## One spin branch removes the edge-state requirement

In a buckled honeycomb layer, a perpendicular field raises one sublattice by $V$ and lowers the other, in competition with spin–orbit coupling. We followed the two occupied Wannier centres, $\theta/2\pi$, across half the Brillouin zone in a one-orbital tight-binding model with rough stanene parameters (Fig. 1). An odd number of passages through any fixed reference requires helical edge states; an even number does not.

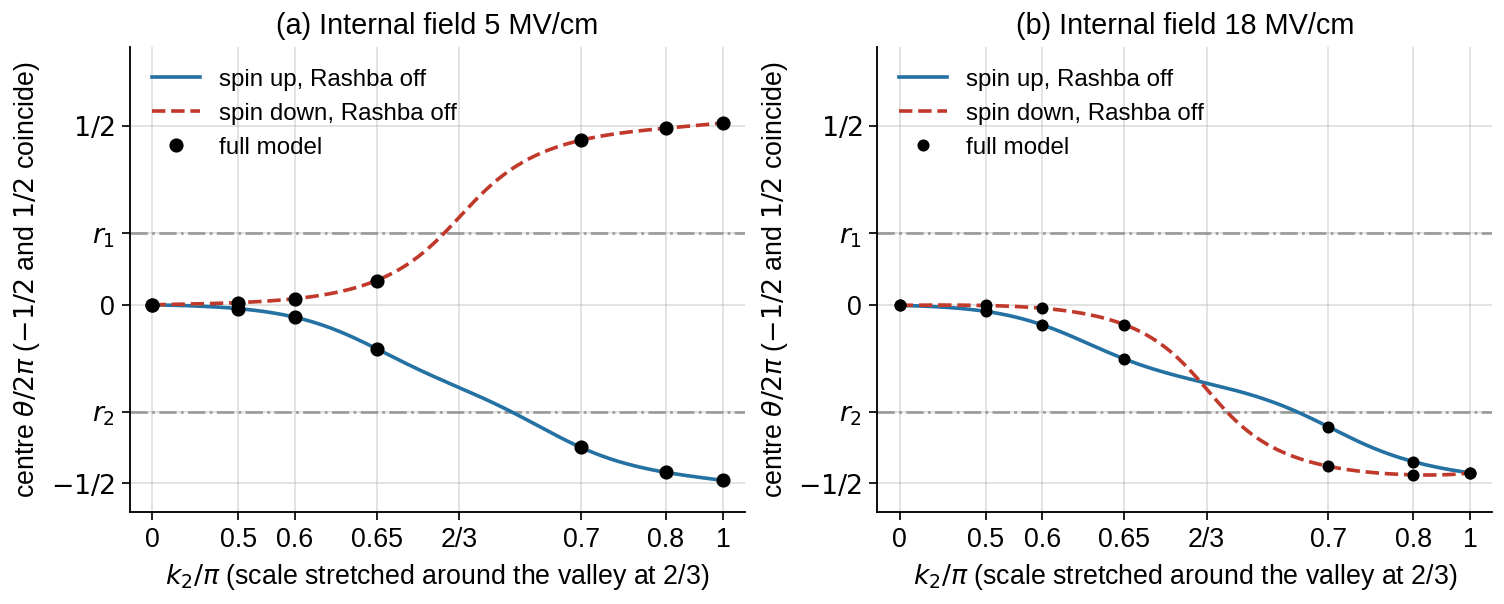

**Figure 1. Wannier-centre flow on either side of the gap closing.** Centres are in units of the lattice vector along $k_1$; $k_2$ is the reduced transverse wave number. Curves omit Rashba coupling; dots include it. Dash-dotted lines mark two arbitrary references, $r_1$ and $r_2$. Fields are those inside the layer.

### Origin of the parity change

Between the panels, the dashed centre reverses its direction around the circle, while the solid one keeps its own. Without Rashba coupling, the valley at $k_2=2\pi/3$ has spin-resolved Dirac masses $V+m$ (up) and $V-m$ (down), with $m=50$ meV. Raising $V$ from 21 to 76.5 meV changes only the sign of the spin-down mass. This reverses that branch's valley Berry flux from one half-turn to the opposite half-turn, and so changes the passage parity at either reference.

The slopes support this assignment. Close to the valley, a centre's speed scales as the inverse of its mass magnitude. In panel (b), the dashed curve should therefore be steeper at $2/3$ by about $126.5/26.5\approx4.8$, as comparing the two tangents there confirms approximately.

### Why Rashba coupling leaves the parity intact

Rashba coupling mixes the spins, but time reversal still makes the centres meet at both ends. The parity can change only if the gap closes. Dots alone cannot exclude a missed passage between slices; a separate full-model calculation, with bounds on the motion between slices, proves the gap open at both fields and returns the parities that the curves show.